# Dopant-number spread of a NAND threshold: a wrong attempt, mended

**The first attempt below is wrong:** it places all dopant charge at the interface.

## Premises

I take a floating-gate cell of area $A=WL$, with Poisson-distributed acceptors of mean density $N_a$, channel permittivity $\varepsilon_s$ and tunnel-oxide capacitance per area $C_{ox}$; $q$ is the elementary charge. I use the depletion approximation, average the charge over $A$ so that the field is one-dimensional, and work to first order in the fluctuations. Threshold means a fixed band bending $\psi_s$, so

$$W_d=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_a}},\qquad V_{fg}=V_{fb}+\psi_s+\frac{Q}{C_{ox}}.$$

Here $W_d$ is the depletion depth, $Q$ the magnitude of the depletion charge per area, and the flat-band voltage $V_{fb}$ is fixed.

The floating gate has capacitance $C_c$ to the control gate and total capacitance $C_T$. With its stored charge and the other potentials fixed, charge balance gives $C_T\,\delta V_{fg}=C_c\,\delta V_T$. The control-gate threshold therefore shifts by $\delta V_T=\delta Q/(gC_{ox})$, where $g=C_c/C_T$.

## The wrong attempt

The depletion layer holds on average $\bar N=N_aAW_d$ acceptors, with variance $\bar N$. I collapse them onto the interface, so that $\delta n$ extra acceptors give

$$\delta Q=\frac{q\,\delta n}{A}\qquad\text{(wrong)}.\tag{1}$$

Hence

$$\sigma_{\rm wrong}=\frac{q\sqrt{\bar N}}{gC_{ox}A}=\frac{q}{gC_{ox}}\sqrt{\frac{N_aW_d}{WL}}.$$

## The symptom

I try a uniform doping change, $\delta n=AW_d\,\delta N_a$. Equation (1) predicts $\delta Q=qW_d\,\delta N_a$. But differentiating $Q=\sqrt{2q\varepsilon_sN_a\psi_s}$ at fixed $\psi_s$ gives

$$\delta Q=\tfrac12\,qW_d\,\delta N_a.\tag{2}$$

My rule responds twice as strongly as the electrostatics it should reproduce.

## The faulty line

Equation (1) is the culprit. Charge at depth $x>0$ adds to the band bending, so the depletion edge must retreat to keep $\psi_s$ fixed. That retreat cancels part of the added charge. Setting $x=0$ discards it.

## The mended derivation

For an acceptor profile $N(x)$, Poisson's equation gives

$$\psi_s=\frac{q}{\varepsilon_s}\int_0^{W_d}xN(x)\,dx,\qquad Q=q\int_0^{W_d}N(x)\,dx.$$

I add $\delta n$ acceptors at depth $x<W_d$. Holding $\psi_s$ fixed requires $x\,\delta n/A+N_aW_d\,\delta W_d=0$, so

$$\delta Q=q\left(\frac{\delta n}{A}+N_a\,\delta W_d\right)=\frac{q\,\delta n}{A}\left(1-\frac{x}{W_d}\right).$$

The weight $1-x/W_d$ averages to $1/2$, which restores (2).

Disjoint slabs fluctuate independently, each with count variance $N_aA\,dx$. Their variances add with the squared weight:

$$\sigma^2=\left(\frac{q}{gC_{ox}A}\right)^2N_aA\int_0^{W_d}\left(1-\frac{x}{W_d}\right)^2dx.$$

The integral is $W_d/3$, so under my premises

$$\boxed{\sigma=\frac{q}{gC_{ox}}\sqrt{\frac{N_aW_d}{3WL}}}$$

## Size of the error

My model cell has $W=L=$ 32 nm and boron at 2 × 10¹⁸ cm$^{-3}$. I assume relative permittivities of 12 for the channel and 4 for the oxide, an oxide thickness of 8 nm, $\psi_s=$ 1 V and $g=$ 0.6.

Then $W_d=$ 25.8 nm and $\bar N=$ 52.7. One acceptor at the interface shifts $V_T$ by 58.9 mV; the wrong attempt assigns this shift to every acceptor.

For this model it yields 428 mV instead of $\sigma=$ 247 mV, an excess of 181 mV, or 73%. The cell parameters cancel in the ratio: the slip triples the variance and inflates the spread by $\sqrt3$.

The plot below shows the shift of $V_T$ caused by one extra acceptor against its depth, for my model cell with $W_d=$ 25.8 nm. The wrong rule stays at 58.9 mV, whereas the mended shift agrees with it only at the interface and falls linearly to zero at the depletion edge. Each spread is $\sqrt{\bar N}$ times the root-mean-square (rms) shift over depth, which for the mended line is 34.0 mV, a factor $\sqrt3$ below the wrong value.

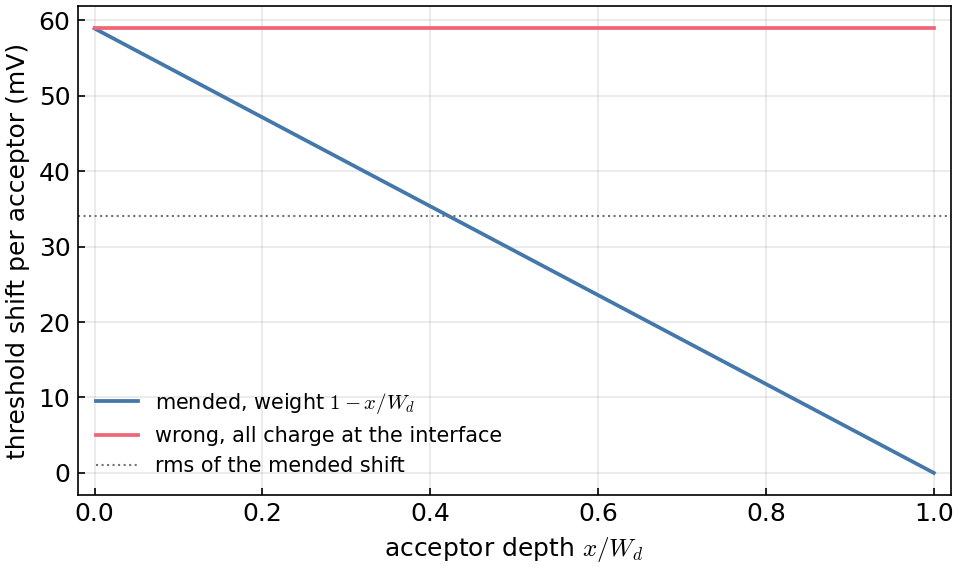

